# Escape of a redepositing etch product from a deep hole

## Question

A cylindrical hole has open diameter $d$ and depth $L$. Its side wall is lined with alumina, and an etch step releases aluminium chloride molecules from this lining. At each later wall collision a molecule redeposits with probability $\beta$. The floor is inert.

(a) Find the decay length $\lambda$ that redeposition imposes on the transport. (8 marks)

(b) Find the probability $P(x)$ that a molecule released at depth $x$ escapes. (7 marks)

(c) Find the average escape probability $\bar P$ for uniform release from the side wall, and its limits for shallow and deep holes. (5 marks)

(d) Evaluate the results for a model hole. (4 marks)

## Premises and conventions

Depth is measured from the mouth, at $0$, to the floor, at $L$. The solution uses these premises.

1. Molecules collide with the walls and not with each other (free molecular flow).
2. A molecule that leaves the wall has a direction given by the cosine law and a speed given by thermal effusion at the wall temperature. Direction and speed are independent of each other and of earlier flights.
3. The probability $\beta$ is the same at every point of the side wall, and $\beta\ll1$. A redeposited molecule counts as not escaped. If it is etched again, it counts as a new release.
4. The floor neither releases nor retains product. It returns every molecule that reaches it.
5. A molecule that passes the mouth does not return.
6. The hole keeps its diameter, and $d\ll L$. Results are taken to leading order in $d/L$ and $\beta$. In this limit the mouth is a perfect sink for the diffusing product.

## (a) Decay length

**Geometry of one flight.** Let $\theta$ be the angle between the flight direction and the hole axis. Let $\varphi$ be the angle, in the cross-section, between the projected direction and the inward wall normal. The cosine of the angle between flight and normal is $\sin\theta\cos\varphi$. With the solid angle element $\sin\theta\,d\theta\,d\varphi$, the cosine law reads

$$
w(\theta,\varphi)\,d\theta\,d\varphi=\frac{1}{\pi}\sin^2\theta\,\cos\varphi\;d\theta\,d\varphi,\qquad 0<\theta<\pi,\quad -\frac{\pi}{2}<\varphi<\frac{\pi}{2}.
$$

It is normalised, because $\int_0^\pi\sin^2\theta\,d\theta=\pi/2$ and $\int_{-\pi/2}^{\pi/2}\cos\varphi\,d\varphi=2$.

The projected flight is a chord of a circle of diameter $d$, with length $d\cos\varphi$. The path length $\ell$ and the axial displacement $z$ are therefore

$$
\ell=\frac{d\cos\varphi}{\sin\theta},\qquad z=d\cos\varphi\,\frac{\cos\theta}{\sin\theta}.
$$

**Averages over one flight.** The mean path is

$$
\langle \ell\rangle=\frac{d}{\pi}\int_0^\pi\sin\theta\,d\theta\int_{-\pi/2}^{\pi/2}\cos^2\varphi\,d\varphi
=\frac{d}{\pi}\cdot2\cdot\frac{\pi}{2}=d .
$$

By symmetry $\langle z\rangle=0$. The mean square displacement is

$$
\langle z^2\rangle=\frac{d^2}{\pi}\int_0^\pi\cos^2\theta\,d\theta\int_{-\pi/2}^{\pi/2}\cos^3\varphi\,d\varphi
=\frac{d^2}{\pi}\cdot\frac{\pi}{2}\cdot\frac43=\frac{2d^2}{3}.
$$

**Mean flight time.** Let $g(v)$ be the normalised speed distribution of a gas at the wall temperature, with mean speed $\bar v=\int_0^\infty v\,g\,dv$. Effusion weights each speed by $v$, so the emitted speeds have the distribution $v\,g(v)/\bar v$. Hence

$$
\left\langle\frac1v\right\rangle=\int_0^\infty\frac1v\,\frac{v\,g(v)}{\bar v}\,dv=\frac1{\bar v},
\qquad
\tau=\langle\ell\rangle\left\langle\frac1v\right\rangle=\frac{d}{\bar v}.
$$

The product of averages is allowed because speed and direction are independent.

**Diffusion coefficient.** In a long time $t$ a molecule makes $t/\tau$ flights to leading order. The flights are independent and have zero mean and finite variance, so by the central limit theorem the axial motion becomes diffusion with variance $2Dt=(t/\tau)\langle z^2\rangle$. Thus

$$
D=\frac{\langle z^2\rangle}{2\tau}=\frac{d\,\bar v}{3}.
$$

**Loss rate.** After $t/\tau$ collisions the survival probability is $(1-\beta)^{t/\tau}$. To leading order in $\beta$ this is $e^{-\beta t/\tau}$, so the loss rate is

$$
k=\frac{\beta}{\tau}=\frac{\beta\bar v}{d}.
$$

**Result.** The length formed from diffusion and loss is

$$
\boxed{\lambda=\sqrt{\frac Dk}=\frac{d}{\sqrt{3\beta}}}
$$

The mean speed cancels. The molecular mass and the wall temperature therefore affect $\lambda$ only if they change $\beta$.

## (b) Escape from a given depth

**Balance.** Let $q$ molecules per unit time be released at depth $x$. Let $N(y)$ be the steady number of mobile molecules per unit length at depth $y$. The current towards the floor is $J=-D\,N'(y)$. Away from the source, diffusion balances redeposition:

$$
D\,N''(y)=k\,N(y)\quad\Longrightarrow\quad N''=\frac{N}{\lambda^2}.
$$

**Boundary conditions.** The mouth is a perfect sink, so $N(0)=0$. The inert floor passes no net current, so $N'(L)=0$. The solutions that meet these conditions are

$$
N(y)=\begin{cases}
A\sinh(y/\lambda), & 0\le y\le x,\\[2pt]
B\cosh[(L-y)/\lambda], & x\le y\le L.
\end{cases}
$$

**Conditions at the source.** The density is continuous at $y=x$:

$$
A\sinh\frac{x}{\lambda}=B\cosh\frac{L-x}{\lambda}.
$$

Integrating the balance over a vanishing interval around $x$ shows that the current rises by $q$ there:

$$
D\left[N'(x^-)-N'(x^+)\right]=q
\quad\Longrightarrow\quad
\frac{D}{\lambda}\left[A\cosh\frac{x}{\lambda}+B\sinh\frac{L-x}{\lambda}\right]=q .
$$

Eliminating $B$ gives

$$
\frac{DA}{\lambda}\;
\frac{\cosh\frac{x}{\lambda}\cosh\frac{L-x}{\lambda}+\sinh\frac{x}{\lambda}\sinh\frac{L-x}{\lambda}}{\cosh\frac{L-x}{\lambda}}=q .
$$

By the addition theorem the numerator equals $\cosh(L/\lambda)$. Therefore

$$
A=\frac{q\lambda}{D}\,\frac{\cosh[(L-x)/\lambda]}{\cosh(L/\lambda)} .
$$

**Escaping fraction.** The current out of the mouth is $D\,N'(0)=DA/\lambda$. Dividing it by $q$ gives

$$
\boxed{P(x)=\frac{\cosh[(L-x)/\lambda]}{\cosh(L/\lambda)}}
$$

**Check by conservation.** The redeposited fraction is

$$
\frac{k}{q}\int_0^L N\,dy
=\frac{\cosh\frac{L-x}{\lambda}\left(\cosh\frac{x}{\lambda}-1\right)+\sinh\frac{x}{\lambda}\sinh\frac{L-x}{\lambda}}{\cosh(L/\lambda)}
=1-P(x),
$$

so the escaped and redeposited fractions add to one.

## (c) Uniform release from the side wall

The perimeter of the hole does not depend on depth. Uniform release per unit wall area is thus uniform release per unit depth, and the inert floor adds nothing:

$$
\bar P=\frac1L\int_0^L\frac{\cosh[(L-x)/\lambda]}{\cosh(L/\lambda)}\,dx
=\frac{\lambda}{L}\,\frac{\sinh(L/\lambda)}{\cosh(L/\lambda)} .
$$

$$
\boxed{\bar P=\frac{\tanh(L/\lambda)}{L/\lambda}}
$$

**Shallow hole, $L\ll\lambda$.** With $\tanh u= u-u^3/3+\dots$ the redeposited fraction becomes

$$
1-\bar P\to\frac{L^2}{3\lambda^2}=\beta\left(\frac Ld\right)^2 .
$$

**Deep hole, $L\gg\lambda$.** Here $\tanh(L/\lambda)\to1$, so

$$
\bar P\to\frac{\lambda}{L}=\frac{d}{L\sqrt{3\beta}} .
$$

**Net removal along the wall.** Let the release rate per unit depth be $S$. The balance $D\,N''-kN+S=0$, with the same boundary conditions, has the solution

$$
N(y)=\frac{S}{k}\left[1-P(y)\right].
$$

The net removal rate per unit depth is release minus redeposition, $S-kN(y)=S\,P(y)$. The function $P$ thus gives both the escape probability of a molecule released at a depth and the fraction of the local release rate that remains as net removal at that depth.

## (d) Numerical illustration

Take a model hole with open diameter $d=$ 100 nm and depth $L=$ 5000 nm. The redeposition probability of the aluminium chloride product on the alumina lining is assumed to be $\beta=$ 0.001. The decay length and the scaled depth are

$$
\lambda=\frac{d}{\sqrt{3\beta}}=1830\ \text{nm},\qquad \frac{L}{\lambda}=2.74.
$$

The diameter is less than one tenth of both $\lambda$ and $L$. The escape probabilities follow from part (b):

| Release depth $x$ | $P(x)$ |
|---|---|
| $L/4$ | 0.510 |
| $L/2$ | 0.270 |
| $3L/4$ | 0.160 |
| $L$ | 0.129 |

For uniform release from the side wall, part (c) gives

$$
\bar P=\frac{\tanh(L/\lambda)}{L/\lambda}=0.362.
$$

In this model a fraction 0.362 of the released product leaves the hole, and a fraction 0.638 redeposits on the lining. At the bottom of the side wall, net removal is 12.9 % of the local release rate.

Compared with the model value $\beta=$ 0.001, a redeposition probability ten times smaller keeps escape likely even from the bottom of the side wall, whereas one three times larger makes escape from there rare. The figure shows $P(x)$ for these three values of $\beta$, with $d=$ 100 nm and $L=$ 5000 nm held fixed.

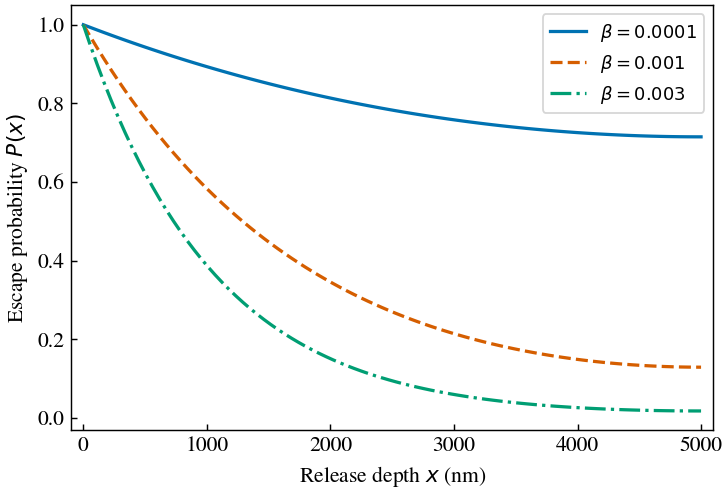

